# Appendix: Height of a reflowed solder cap on a round pad

A solder cap is plated on a round pad, melted, and drawn by surface tension into a bump. The problems below derive the height of that bump from its volume and pad radius, and then apply the result to a SnAg cap on a copper pillar.

**Premises and conventions.** The pad is flat, horizontal and round, with radius $a$. The liquid covers the whole pad, and its contact line stays on the rim. The bump is at rest and axisymmetric, its surface tension $\gamma$ is uniform, and gravity is left out. The height $h$ runs from the pad to the apex, and $V$ is the liquid volume. The contact angle $\theta$ is measured through the liquid, between the pad plane and the liquid surface at the rim. The function $\operatorname{arsinh}$ is the inverse of $\sinh$ on the real line.

## Problem 1: The shape

Show that the free surface is part of a sphere.

**Solution.** Let $s$ be the arc length along a meridian from the apex, $r(s)$ the distance from the axis, $z(s)$ the depth below the apex, and $\varphi(s)$ the angle by which the meridian slopes below the horizontal. Then

$$\frac{dr}{ds}=\cos\varphi,\qquad \frac{dz}{ds}=\sin\varphi .$$

Without gravity the liquid has one pressure throughout, higher than the outside pressure by $\Delta p>0$. The Young–Laplace law sets this excess equal to $\gamma$ times the sum of the two principal curvatures:

$$\frac{d\varphi}{ds}+\frac{\sin\varphi}{r}=\frac{\Delta p}{\gamma}.$$

Multiplication by $r\cos\varphi$ turns both sides into derivatives:

$$\frac{d}{ds}\left(r\sin\varphi\right)=\frac{\Delta p}{2\gamma}\,\frac{d}{ds}\left(r^2\right).$$

Since $r=0$ at the apex, integration gives $\sin\varphi/r=\Delta p/(2\gamma)$. Define $R=2\gamma/\Delta p$. The second curvature is then $1/R$, and the Young–Laplace law leaves $d\varphi/ds=2/R-1/R=1/R$ for the first. With $\varphi=0$ at the apex,

$$\varphi=\frac{s}{R},\qquad r=R\sin\frac{s}{R},\qquad z=R\left(1-\cos\frac{s}{R}\right).$$

Hence $r^2+(z-R)^2=R^2$, a sphere of radius $R$ centred at depth $R$ below the apex.

## Problem 2: Sphere radius and contact angle

Express $R$ and $\theta$ through $a$ and $h$.

**Solution.** The equation of the sphere can be written $r^2=2Rz-z^2$. At the rim $r=a$ and $z=h$, so

$$R=\frac{a^2+h^2}{2h}.$$

The contact angle is the slope angle $\varphi$ at the rim. From Problem 1, $\sin\theta=a/R$ and $\cos\theta=(R-h)/R$, which give

$$\sin\theta=\frac{2ah}{a^2+h^2},\qquad \cos\theta=\frac{a^2-h^2}{a^2+h^2},\qquad \tan\frac{\theta}{2}=\frac{\sin\theta}{1+\cos\theta}=\frac{h}{a}.$$

A cap with $h=a$ is a hemisphere with $\theta=90^\circ$. For $h>a$ the angle exceeds $90^\circ$, the centre of the sphere lies above the pad, and the bump bulges beyond the rim by $R-a$.

## Problem 3: The volume

Find $V$ as a function of $a$ and $h$.

**Solution.** A horizontal slice at depth $z$ has area $\pi r^2=\pi(2Rz-z^2)$. Therefore

$$V=\int_0^h\pi(2Rz-z^2)\,dz=\pi\left(Rh^2-\frac{h^3}{3}\right).$$

Inserting $R$ from Problem 2,

$$V=\pi\left[\frac{h(a^2+h^2)}{2}-\frac{h^3}{3}\right]=\frac{\pi h}{6}\left(3a^2+h^2\right).$$

The slice area holds on both sides of the equator, so the formula covers caps below and above the hemisphere. Rearranged, it is a cubic for the height:

$$h^3+3a^2h=\frac{6}{\pi}V.$$

## Problem 4: One height for each volume

Show that for $a>0$ and $V>0$ the cubic has exactly one real root, and that this root is positive.

**Solution.** Let $f(h)=h^3+3a^2h-(6/\pi)V$. Its derivative $f'(h)=3(h^2+a^2)$ is positive for every real $h$, so $f$ increases strictly and has at most one real zero. Since $f(0)=-(6/\pi)V<0$ and $f(h)\to\infty$ as $h\to\infty$, a zero exists at positive $h$. Volume and pad radius thus fix the height without a choice between branches.

## Problem 5: The closed form

Solve the cubic.

**Solution.** Put $h=2a\sinh u$ with real $u$. The left side becomes

$$8a^3\sinh^3u+6a^3\sinh u=2a^3\left(4\sinh^3u+3\sinh u\right)=2a^3\sinh 3u,$$

by the triple-argument identity of the hyperbolic sine. The cubic reduces to $\sinh 3u=(3/\pi)V/a^3$, and hence

$$\boxed{\,h=2a\,\sinh\left[\frac13\operatorname{arsinh}\left(\frac{3}{\pi}\,\frac{V}{a^3}\right)\right]\,}$$

By Problem 4 this is the one real root. The other two follow from replacing $u$ by $u\pm 2\pi i/3$, which leaves $\sinh 3u$ unchanged:

$$h_\pm=-a\sinh u\pm i\sqrt3\,a\cosh u .$$

Their imaginary parts cannot vanish, because $\cosh u\ge1$.

If the pad shrinks at fixed volume, $h$ stays below $\left[(6/\pi)V\right]^{1/3}$, so the term $3a^2h$ tends to zero and $h\to\left[(6/\pi)V\right]^{1/3}$. This is the diameter of a full sphere of volume $V$.

## Problem 6: From plated height to reflowed height

The solder is plated as a cylinder of radius $a$ and height $t$, and the liquid volume equals the plated volume. Find $h$, and determine when the cap passes the hemisphere and when reflow raises the top of the solder.

**Solution.** With $V=\pi a^2t$ the argument of $\operatorname{arsinh}$ is $3t/a$:

$$h=2a\,\sinh\left[\frac13\operatorname{arsinh}\left(\frac{3t}{a}\right)\right],\qquad h^3+3a^2h=6a^2t .$$

The left side of the cubic increases with $h$, so $h$ increases with $t$. Setting $h=a$ gives $t=2a/3$. The cap exceeds a hemisphere when $t>2a/3$.

For the second question, divide the cubic by $6a^2h$:

$$\frac{t}{h}=\frac12+\frac{h^2}{6a^2}.$$

The ratio is below 1 when $h<\sqrt3\,a$. At $h=\sqrt3\,a$ the two heights agree, so the condition on the plated height is $t<\sqrt3\,a$. Reflow then raises the top; for $t>\sqrt3\,a$ it lowers it. For a thin plated layer the ratio tends to $1/2$, and the expansion in $t/a$ begins

$$h=2t-\frac{8t^3}{3a^2}+\dots$$

Plated height $t/a$ is varied in the plot, which compares the top of the reflowed cap with that of the plated cylinder; with all heights in units of $a$, the curves hold for every pad radius. The cap is a hemisphere at $t=2a/3$. Its top lies above the plated surface up to $t=\sqrt3\,a$, where the curves cross, and below it for thicker plating.

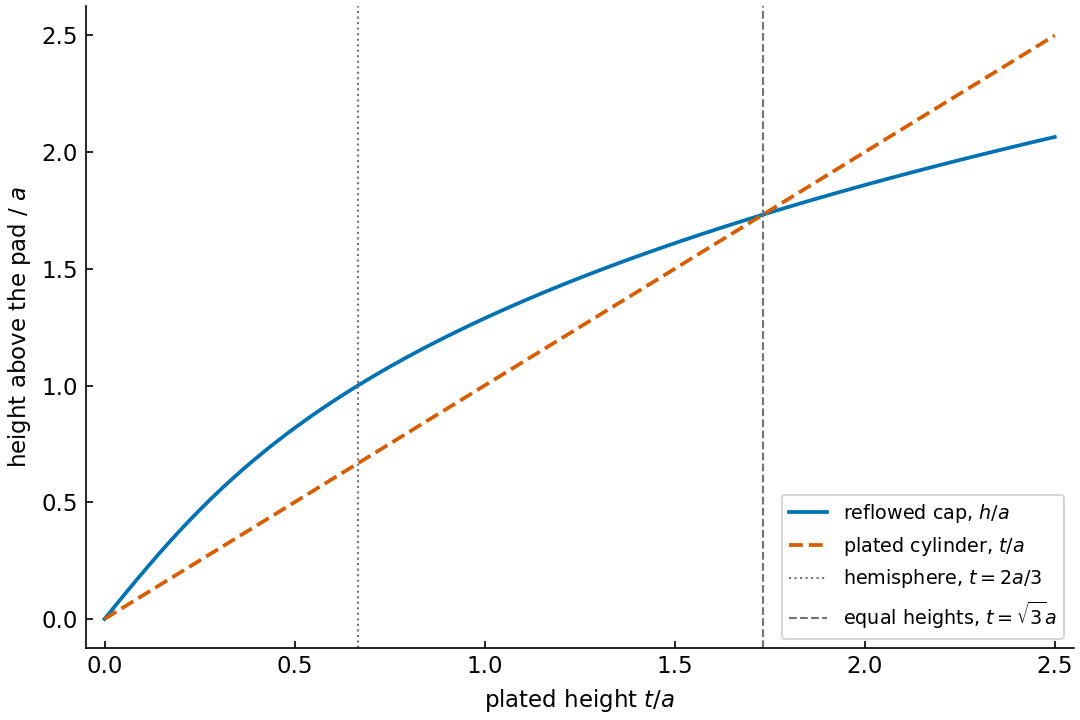

## Problem 7: Height differences between bumps

Find how $h$ responds to small changes of $t$ and $a$.

**Solution.** Differentiate $h^3+3a^2h=6a^2t$ at fixed $a$:

$$\left(\frac{\partial h}{\partial t}\right)_a=\frac{2a^2}{a^2+h^2}.$$

At fixed $t$ the same step gives $3(h^2+a^2)\,dh=6a(2t-h)\,da$. The cubic also states that $2t-h=h^3/(3a^2)$, so

$$\left(\frac{\partial h}{\partial a}\right)_t=\frac{2h^3}{3a\,(a^2+h^2)}.$$

Both derivatives are positive. The first is above 1 for $h<a$ and below 1 for $h>a$: caps flatter than a hemisphere amplify small differences in plated height, and taller caps reduce them.

## Problem 8: A SnAg cap on a copper pillar

A copper pillar of diameter 25 µm carries a SnAg cap plated as a cylinder of the same diameter, 15 µm high. The melt covers the top face up to its rim and leaves the side wall dry. Its volume equals the plated volume. Find the height and shape of the molten cap, the effect of unequal plating and unequal pillars, and the size of the hydrostatic pressure left out in Problem 1.

**Solution.** The pad radius is $a=$ 12.5 µm, and the volume is $V=\pi a^2t=$ 7363 µm³. The closed form is evaluated in steps:

| Quantity | Value |
|---|---|
| $(3/\pi)V/a^3=3t/a$ | 3.600 |
| $u=\frac13\operatorname{arsinh}(3t/a)$ | 0.6643 |
| $\sinh u$ | 0.7142 |
| $h=2a\sinh u$ | 17.86 µm |

**The molten cap stands 17.9 µm above the pillar top**, which is 2.9 µm above the plated surface.

The thresholds of Problem 6 are $2a/3=$ 8.33 µm and $\sqrt3\,a=$ 21.7 µm. The plated height lies between them, so the cap is taller than a hemisphere and reflow raises its top. Problem 2 gives the remaining dimensions:

- sphere radius $R=$ 13.30 µm;
- contact angle $\theta=$ 110.0°;
- overhang beyond the pillar rim $R-a=$ 0.80 µm.

*Unequal plating.* The derivative $(\partial h/\partial t)_a$ is 0.658. A neighbouring pillar of equal diameter with a cap plated 1 µm higher ends up 0.642 µm taller by the closed form, against 0.658 µm from the derivative. The difference in reflowed height is smaller than the difference in plating, as Problem 7 requires for $h>a$.

*Unequal pillars.* The derivative $(\partial h/\partial a)_t$ is 0.639. If the neighbour has the original plated height but a diameter larger by 1 µm, its radius grows by half that amount. Its cap is then 0.314 µm taller by the closed form, against 0.320 µm from the derivative.

*Hydrostatic pressure.* Take a model melt with an assumed density $\rho$ of 7000 kg/m³ and an assumed surface tension $\gamma$ of 0.5 N/m, and let $g=$ 9.81 m/s². Between apex and pad the hydrostatic pressure changes by $\rho gh$, while the capillary excess pressure is $2\gamma/R$. Their ratio is

$$\frac{\rho g h}{\Delta p}=\frac{\rho g hR}{2\gamma},$$

which equals 1.6 × 10⁻⁵ for this model melt. The uniform pressure of Problem 1 therefore leaves out a variation of less than one part in ten thousand of the capillary excess.